\section*{Channel matching and the $N^2$ directivity limit}

A line of $N$ closely spaced omnidirectional microphones can approach a directivity factor of $N^2$ along its axis. The derivation assumes that all channels, each a microphone with its readout circuit, have the same complex response. We locate this assumption, drop it, and evaluate the resulting loss for two microphones 5 mm apart at 1 kHz.

\subsection*{Model and conventions}

The microphones are linear point pressure sensors that do not disturb the field. They sit at $x_n=nd$, with $n=0,\dots,N-1$ and $N\ge2$. The time dependence is $e^{-i\omega t}$ with $\omega=2\pi f$, the sound speed is $c$, and $\kappa=kd=\omega d/c$. A unit plane wave travelling at angle $\theta$ to the $+x$ axis has amplitude $e^{in\kappa u}$ at microphone $n$, where $u=\cos\theta$. The endfire direction is $u=1$. With channel responses $h_n$ and weights $w_n$, the array output is
\begin{equation}
B(u)=\sum_{n=0}^{N-1}w_nh_ne^{in\kappa u}.
\label{eq:pattern}
\end{equation}

Isotropic noise consists of uncorrelated plane waves with equal power per solid angle, so its power is spread uniformly over $u$. Each channel also adds sensor noise at its output, of equal power in all channels and uncorrelated between them. The directivity factor $D$ and the sensor noise factor $W$ are
\begin{equation}
D=\frac{|B(1)|^2}{\frac12\int_{-1}^{1}|B(u)|^2\,du},
\qquad
W=\frac{\sum_n|w_n|^2}{|B(1)|^2}.
\label{eq:defs}
\end{equation}
Thus $W$ is the output sensor noise power at unit on-axis gain, in units of the noise power of one channel.

\subsection*{The limit for matched channels}

Set every $h_n=1$. The patterns \eqref{eq:pattern} are then the linear combinations of
\begin{equation}
\psi_m(u)=\left(\frac{e^{i\kappa u}-1}{i\kappa}\right)^m
=\frac{1}{(i\kappa)^m}\sum_{n=0}^{m}(-1)^{m-n}\binom{m}{n}e^{in\kappa u},
\label{eq:basis}
\end{equation}
with $m=0,\dots,N-1$. As $\kappa\to0$, $\psi_m$ tends uniformly to $u^m$. These powers are linearly independent, so the optimum tends to the optimum among polynomials of degree at most $N-1$.

Expand such a polynomial in Legendre polynomials, $B=\sum_l b_lP_l(u)$. Orthogonality, $P_l(1)=1$ and the Cauchy--Schwarz inequality give
\begin{equation}
D=\frac{\left|\sum_l b_l\right|^2}{\sum_l|b_l|^2/(2l+1)}
\le\sum_{l=0}^{N-1}(2l+1)=N^2.
\end{equation}
At unit on-axis gain, equality holds for
\begin{equation}
B_0(u)=\frac{1}{N^2}\sum_{l=0}^{N-1}(2l+1)P_l(u).
\label{eq:opt}
\end{equation}

The coefficient of $u^{N-1}$ in $B_0$ is $a=(2N-1)\,2^{1-N}N^{-2}\binom{2N-2}{N-1}$. The term $a\psi_{N-1}$ carries the highest power of $1/\kappa$ and therefore sets the weights to leading order. Since the squares of the binomial coefficients $\binom{N-1}{n}$ sum to $\binom{2N-2}{N-1}$, the matched noise factor $W_0$ follows:
\begin{equation}
w_n\simeq\frac{a\,(-1)^{N-1-n}}{(i\kappa)^{N-1}}\binom{N-1}{n},
\qquad
W_0\simeq a^2\binom{2N-2}{N-1}\kappa^{-2(N-1)}.
\label{eq:noise}
\end{equation}
For two microphones, $B_0=(1+3u)/4$, $a=3/4$ and $W_0\simeq9/(8\kappa^2)$.

\subsection*{Where matching enters}

Equation \eqref{eq:basis} is a finite difference. Signals of order one cancel to leave a remainder of order $\kappa^m$, which is then divided by $\kappa^m$. Equal responses were needed to obtain this cancellation from the designed weights.

Now put $h_n=1+\varepsilon_n$, and keep the weights that are optimal for matched channels. If $B_{\mathrm m}$ is the matched pattern, then
\begin{equation}
B(u)=B_{\mathrm m}(u)+\delta+\sum_n w_n\varepsilon_n\left(e^{in\kappa u}-1\right),
\qquad
\delta=\sum_n w_n\varepsilon_n .
\label{eq:split}
\end{equation}
The weights are of order $\kappa^{1-N}$. We therefore let $\kappa\to0$ with the errors $\varepsilon_n$ of order $\kappa^{N-1}$ and $\delta$ fixed. The last sum is then of order $\kappa$, and $B\to B_0+\delta$. Mismatch leaks an omnidirectional term into the pattern, and its size is the channel error multiplied by the large weights.

\subsection*{The first correction}

By \eqref{eq:opt}, the mean of $B_0$ over $u$ and the mean of $B_0^2$ both equal $1/N^2$. Inserting $B_0+\delta$ into \eqref{eq:defs} gives
\begin{equation}
D=\frac{N^2|1+\delta|^2}{1+2\,\mathrm{Re}\,\delta+N^2|\delta|^2}
=N^2-\frac{N^2(N^2-1)|\delta|^2}{1+2\,\mathrm{Re}\,\delta+N^2|\delta|^2}.
\label{eq:full}
\end{equation}
For $N|\delta|\ll1$ the first correction is quadratic:
\begin{equation}
D\simeq N^2\left[1-(N^2-1)|\delta|^2\right].
\label{eq:first}
\end{equation}
The noise factor becomes $W_0/|1+\delta|^2$, so its power of $\kappa$ is unchanged at fixed $\delta\ne-1$.

For a production lot, suppose that the $\varepsilon_n$ are uncorrelated, with zero mean and $\langle|\varepsilon_n|^2\rangle=\sigma^2$. Then $\langle|\delta|^2\rangle=\sigma^2W_0$, and to second order in the errors
\begin{equation}
\langle D\rangle\simeq N^2\left[1-(N^2-1)\,\sigma^2W_0\right].
\label{eq:lot}
\end{equation}
The factor that amplifies sensor noise also amplifies the mismatch variance. To hold a given mean loss, $\sigma$ must shrink as $\kappa^{N-1}$.

Suppose instead that the errors stay fixed as $\kappa\to0$, with $\sum_n(-1)^n\binom{N-1}{n}\varepsilon_n\ne0$. Then $\delta$ grows as $\kappa^{1-N}$ and outgrows the other terms of \eqref{eq:split}. The pattern becomes omnidirectional, and $D$ tends to 1 instead of $N^2$.

\subsection*{Two microphones}

A response common to both channels cancels from $D$, so take $h_0=1$ and $h_1=e^{g+i\phi}$. Here $g$ is the gain mismatch in nepers, and a positive phase $\phi$ means that channel 1 lags. Equation \eqref{eq:noise} gives $w_1\simeq3/(4i\kappa)$, hence $\delta=3(\phi-ig)/(4\kappa)$ in the limit. The loss $L=4-D$ from \eqref{eq:full} and its leading term $L_1$ from \eqref{eq:first} are
\begin{equation}
L=\frac{27(g^2+\phi^2)}{4\kappa^2+6\kappa\phi+9(g^2+\phi^2)},
\qquad
L_1=\frac{27}{4}\,\frac{g^2+\phi^2}{\kappa^2}.
\label{eq:loss}
\end{equation}

To check these at finite spacing, put $s=\sin\kappa/\kappa$ and integrate \eqref{eq:defs} directly:
\begin{equation}
D=\frac{|w_0+w_1h_1e^{i\kappa}|^2}
{|w_0|^2+|w_1h_1|^2+2s\,\mathrm{Re}(w_0^*w_1h_1)}.
\label{eq:finite}
\end{equation}
For $h_1=1$, minimising the denominator at unit on-axis gain yields
\begin{equation}
w_0=\frac{1-se^{-i\kappa}}{2(1-s\cos\kappa)},
\qquad
w_1=\frac{e^{-i\kappa}-s}{2(1-s\cos\kappa)},
\end{equation}
and the greatest directivity factor is
\begin{equation}
D_{\max}=\frac{2(1-s\cos\kappa)}{1-s^2}=4-\frac{4\kappa^2}{15}+O(\kappa^4).
\end{equation}
We write $L_\kappa=D_{\max}-D$ for the mismatch loss obtained from \eqref{eq:finite} with these weights.

\subsection*{Size of the correction}

Take $d=5$ mm, $f=1$ kHz and a model medium with an assumed sound speed of 340 m/s. Then $\kappa=0.0924$. Matched channels give $D_{\max}=3.9977$ and $W_0=132$, or 21.2 dB. The finite spacing costs $4\kappa^2/15=0.0023$.

For the model pair, assume a gain mismatch $g=0.01$ (0.087 dB) and a phase mismatch $\phi=0.01$ rad (0.57 degrees). The first correction is $L_1=0.158$, or 4.0 percent of the limit 4. It is 69 times the loss due to finite spacing. The table adds three more assumed cases: reversed phase, zero phase, and a gain mismatch of 0.87 dB.

\begin{center}
\begin{tabular}{cccccc}
\hline
$g$ & $\phi$ (rad) & $2|\delta|$ & $L_1$ & $L$ & $L_\kappa$\\
\hline
0.01 & 0.01 & 0.230 & 0.158 & 0.130 & 0.130\\
0.01 & $-0.01$ & 0.230 & 0.158 & 0.178 & 0.178\\
0.01 & 0 & 0.162 & 0.0791 & 0.0770 & 0.0770\\
0.1 & 0 & 1.62 & 7.91 & 2.17 & 2.17\\
\hline
\end{tabular}
\end{center}

In every row, $L$ agrees with $L_\kappa$ to within 1 percent. The first two rows differ because of the term $6\kappa\phi$ in \eqref{eq:loss}, which $L_1$ omits. In the last row $2|\delta|>1$, so the premise of \eqref{eq:first} is not met and $L$ must be used. There the directivity factor falls to 1.82, less than half the matched value.

The frequency $f$ is varied in the figure, which shows $D$ from \eqref{eq:finite} for the four cases of the table at $d=5$ mm and $c=340$ m/s, with the weights that are optimal for matched channels at each frequency. As $f$ falls, $D_{\max}$ approaches 4, whereas every mismatched pair tends to the omnidirectional value 1, the pair with negative $\phi$ after dipping below it. For a pure gain error, the frequency at which the directivity collapses is roughly proportional to $g$.

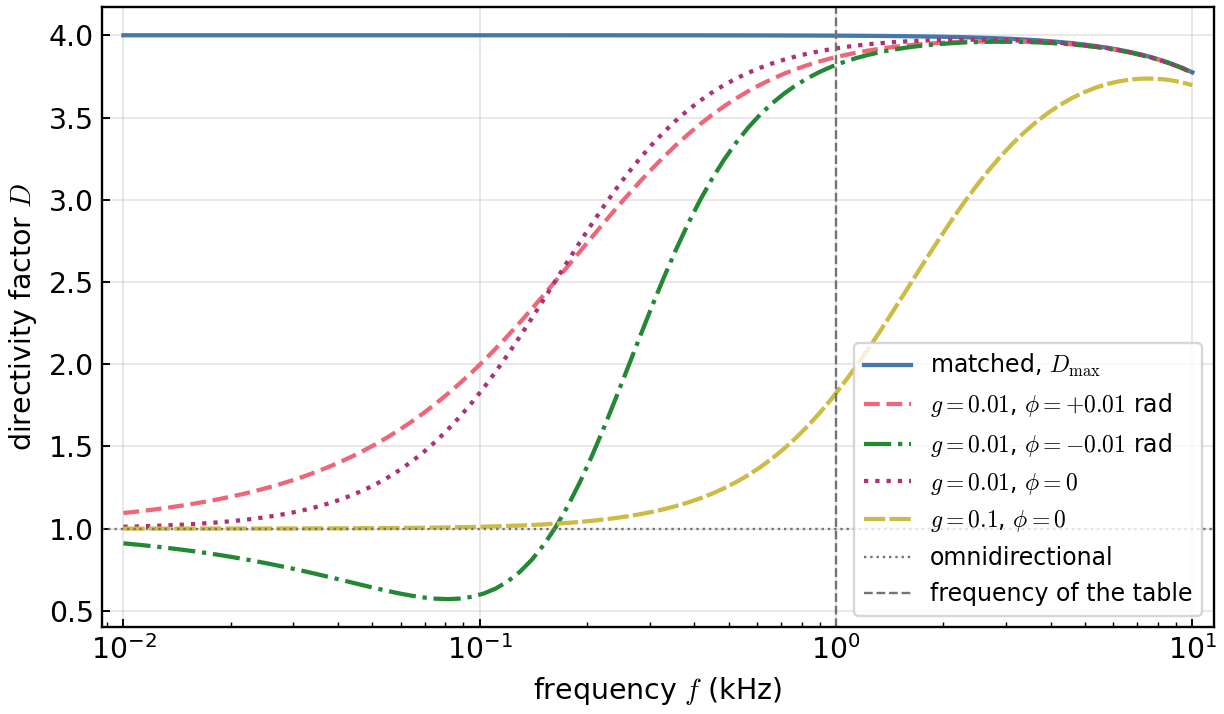

\subsection*{A matching specification}

Choose an allowed loss $L_{\mathrm b}$ with $0<L_{\mathrm b}<3$. Solving $L=L_{\mathrm b}$ in \eqref{eq:loss} for a pure gain error and for a pure phase error gives the bounds
\begin{equation}
|g|_{\max}=\kappa\sqrt{\frac{4L_{\mathrm b}}{27-9L_{\mathrm b}}},
\qquad
\phi_\pm=\kappa\,\frac{3L_{\mathrm b}\pm\sqrt{27L_{\mathrm b}(4-L_{\mathrm b})}}{27-9L_{\mathrm b}}.
\end{equation}
For $L_{\mathrm b}=0.4$, the model pair tolerates a gain mismatch of 0.21 dB, or a phase mismatch between $-1.14$ and $+1.68$ degrees. Both bounds are proportional to $fd$, so halving the frequency or the spacing halves them.

If the responses $h_n$ are known and nonzero, replacing $w_n$ by $w_n/h_n$ in \eqref{eq:pattern} restores the matched pattern. For a calibrated pair, the bounds therefore apply to the mismatch that remains after calibration.